# Edge polishing: removed depth and the speed that sets it

A silicon wafer of diameter 150 mm turns about its axis while a hard pad presses on its edge. The model treats the edge as a full circle of radius $R$ with a cylindrical land, parallel to the wafer axis, that has the width $b$ across the edge profile. The pad touches the whole width $b$ over an arc of length $\ell$ along the circumference.

The premises and conventions are:

- **Removal law.** Preston's law gives the local removal rate $K\,p\,v_s$. Here $K$ is a constant Preston coefficient, $p$ the local contact pressure and $v_s$ the speed of the silicon surface relative to the pad surface.
- **Speeds.** The edge moves at $v_w = 2\pi R/\tau$, where $\tau$ is the time of one turn. The pad surface moves along the edge at the signed speed $u$, counted positive in the direction in which the edge moves. Hence $v_s = |v_w - u|$, the same at every point of the contact.
- **Load.** $F$ is the normal force summed over the contact, $F = \iint p\,dx\,dy$, with $x$ along the circumference and $y$ across the land.
- **Steadiness.** $F$, $K$, $b$, $u$ and $v_w$ stay constant during the polishing time $T$, and the pressure field stays fixed in space.
- **Mean depth.** $h$ is the removed volume divided by the land area $2\pi R b$, with $h \ll R$.

The numerical case uses these values:

| Quantity | Value |
|---|---|
| Land width $b$ | 0.3 mm |
| Time of one turn $\tau$ | 15 s |
| Pad surface speed, against the edge motion | 1.5 m/s |
| Load $F$ | 2 N |
| Polishing time $T$ | 300 s |
| Preston coefficient $K$ (assumed) | 2 × 10⁻¹³ Pa⁻¹ |

Since $K$ is an assumed parameter, the depths and times below belong to this model.

## A wrong attempt

**This attempt is wrong and ends in a wrong depth.** It runs as follows.

**Step 1.** The load is spread over the contact area, so the mean pressure is
$$\bar p = \frac{F}{\ell b}.$$

**Step 2.** The wafer turns, so its edge speed goes into Preston's law:
$$\text{removal rate under the pad} = K\,\bar p\,v_w .$$

**Step 3.** A point of the edge lies under the pad for the fraction $\ell/(2\pi R)$ of the time, which adds up to
$$t_c = \frac{\ell\,T}{2\pi R}.$$

**Step 4.** Rate times contact time gives
$$h_{\text{wrong}} = K\,\frac{F}{\ell b}\,v_w\,\frac{\ell\,T}{2\pi R} = \frac{K v_w F T}{2\pi R b}.$$

With $v_w =$ 0.0314 m/s, the attempt predicts a depth of 26.7 nm. Because $v_w T/(2\pi R)$ is the number of turns $N$, it also claims that $h_{\text{wrong}} = KFN/b$: the depth would follow from load, width and number of turns, whatever the pad drive does.

## The symptom

The contact length has cancelled, as it should, so that feature does not reveal the mistake. The missing pad speed does. Two limiting cases show it.

**Pad and edge move together.** Let the pad surface run with the edge at $u = v_w$. The two surfaces then have no relative motion, and Preston's law gives a removal rate of zero. The wrong formula still predicts 26.7 nm.

**The wafer stands still.** Let $v_w = 0$ while the pad keeps running. The pad slides over the silicon at $|u|$ and removes the volume $K|u|F$ per unit time. The wrong formula predicts no removal.

One formula thus gives removal without sliding and sliding without removal. Both contradict the law from which it was built.

## The faulty line

The fault is in Step 2. The speed in Preston's law is that of one surface relative to the other, whereas $v_w$ is the speed of the edge relative to the machine frame. The line must read
$$\text{removal rate under the pad} = K\,\bar p\,v_s, \qquad v_s = |v_w - u| .$$

Steps 1 and 3 stand. The slip stays hidden when $|v_w-u| = v_w$, which means $u = 0$ or $u = 2v_w$. 

## The mended derivation

### From the removed volume

Each contact element $dx\,dy$ loses the volume $K p v_s\,dx\,dy$ per unit time. Since $K$ and $v_s$ are the same over the contact,
$$\frac{dV}{dt} = K v_s \iint p\,dx\,dy = K v_s F .$$

In the time $T$ the volume $K v_s F T$ is removed. Division by the land area gives
$$\boxed{\,h = \frac{K v_s F T}{2\pi R b}\,}$$

The length $\ell$ does not appear, and no assumption about the shape of the pressure field was needed. A longer contact at the same load lowers the mean pressure and lengthens the contact time in the same proportion.

The condition $h \ll R$ enters through the area. A ring of depth $h$ cut from a cylinder has the volume $2\pi R b h\,(1 - h/2R)$, and the last factor was set to 1. In the numerical case $h/2R$ is 8.7 × 10⁻⁶.

### From one point of the edge

The same result follows from the history of one material point, and this route shows what each speed does. A point at height $y$ on the land crosses the contact at the speed $v_w > 0$, so $dt = dx/v_w$. One pass removes
$$\delta(y) = \int K p\,v_s\,dt = \frac{K v_s}{v_w}\int p(x,y)\,dx .$$

The relative speed $v_s$ sets the removal rate, and the edge speed $v_w$ sets the duration of the pass. After a whole number of turns $N = v_w T/(2\pi R)$ the depth is
$$h(y) = N\,\delta(y) = \frac{K v_s T}{2\pi R}\int p(x,y)\,dx .$$

The edge speed from the dwell time has cancelled against the one in the number of turns. The $v_w$ that remains is the one inside $v_s$. The average of $h(y)$ over $0 \le y \le b$ returns the boxed result.

### A check with uneven pressure

Take a pressure that is parabolic along the contact and rises across the land:
$$p(x,y) = \frac{F}{\ell b}\left(1-\frac{4x^2}{\ell^2}\right)\left(1+\frac{y}{b}\right), \qquad |x|\le \frac{\ell}{2},\quad 0\le y\le b .$$

Its integral over the contact is $F$. The integral along $x$ alone is $\frac{2F}{3b}(1+y/b)$, so
$$h(y) = \frac{2}{3}\left(1+\frac{y}{b}\right) h .$$

The depth runs from $2h/3$ at one side of the land to $4h/3$ at the other, and its mean is $h$. Neither the profile nor the mean contains $\ell$. Uneven pressure across the land changes the shape of the edge but leaves the mean depth as it was.

## Two contact lengths in numbers

The pad runs against the edge, so $u = -u_0$ with $u_0 =$ 1.5 m/s, and $v_s = v_w + u_0 =$ 1.53 m/s. Two contact lengths at the same load and with uniform pressure compare as follows:

| Contact length | Mean pressure | Contact time per turn | Depth per turn |
|---|---|---|---|
| 10 mm | 667 kPa | 0.318 s | 65.0 nm |
| 20 mm | 333 kPa | 0.637 s | 65.0 nm |

After 20 turns both contacts have removed 1300 nm.

## The size of the error

The ratio of the correct to the wrong depth is
$$\frac{h}{h_{\text{wrong}}} = \frac{v_s}{v_w} = 1 + \frac{u_0}{v_w}$$
for a pad that runs against the edge. Here it is 48.7: the wrong attempt gives 26.7 nm, the mended derivation 1300 nm. The coefficient $K$ cancels in the ratio, so the size of the error does not depend on its assumed value.

The same factor enters a polishing time. For a target depth $d =$ 1000 nm, the mended formula gives
$$T = \frac{2\pi R b\,d}{K v_s F},$$
which is 231 s. With $v_w$ in place of $v_s$ the plan would call for 11250 s.

The direction of the pad matters too. If the pad runs parallel to the wafer axis at $u_0$, the two velocities are perpendicular and $v_s = \sqrt{v_w^2+u_0^2}$. The volume argument holds unchanged with this speed. For the same load and time:

| Pad motion | $v_s$ in m/s | Correct depth in nm | Wrong attempt in nm |
|---|---|---|---|
| held still | 0.03142 | 26.7 | 26.7 |
| with the edge | 1.469 | 1247 | 26.7 |
| parallel to the wafer axis | 1.500 | 1274 | 26.7 |
| against the edge | 1.531 | 1300 | 26.7 |

The last column does not change from row to row, which is the symptom again in numbers.

The correct depth falls to zero where the pad keeps pace with the edge, at $u = v_w =$ 31.4 mm/s, and it meets the constant depth of the wrong attempt only at $u = 0$ and $u = 2v_w$. Both depths are plotted against the signed pad speed $u$ along the edge, with the wafer diameter of 150 mm, $b =$ 0.3 mm, $\tau =$ 15 s, $F =$ 2 N, $T =$ 300 s and the assumed $K =$ 2 × 10⁻¹³ Pa⁻¹ held fixed.

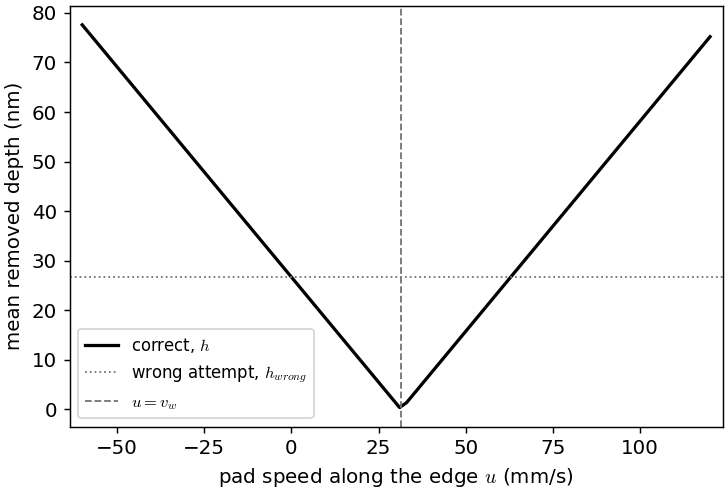

The slip also misjudges the wafer drive. At fixed $T$ and with the pad running against the edge, doubling $v_w$ raises the correct depth by the fraction $v_w/(v_w+u_0)$, here 2.05 %. The wrong formula predicts a doubled depth.

## What must be held fixed

The contact length drops out at fixed load $F$. At fixed mean pressure $\bar p$ the load is $F = \bar p\,\ell b$, and the result becomes
$$h = \frac{K v_s\,\bar p\,\ell\,T}{2\pi R},$$
which grows in proportion to $\ell$. A process specified by pressure therefore needs the contact length, and one specified by load does not.

The load $F$ must also be told apart from the push $P$ along the normal at the middle of the contact. Let the pad wrap around the edge with uniform pressure over the angles $-\varphi \le \theta \le \varphi$, where $\varphi = \ell/(2R)$. Then
$$P = \int_{-\varphi}^{\varphi} p\,b R\cos\theta\,d\theta = 2pbR\sin\varphi, \qquad F = 2pbR\,\varphi,$$
so that
$$F = P\,\frac{\varphi}{\sin\varphi}.$$

Friction with a constant coefficient adds nothing to $P$, because its component along the middle normal is proportional to $\sin\theta$ and integrates to zero. For the contact length of 20 mm the factor $\varphi/\sin\varphi$ is 1.0030. For this uniform pressure, $P$ times this factor gives the load $F$ of the boxed result.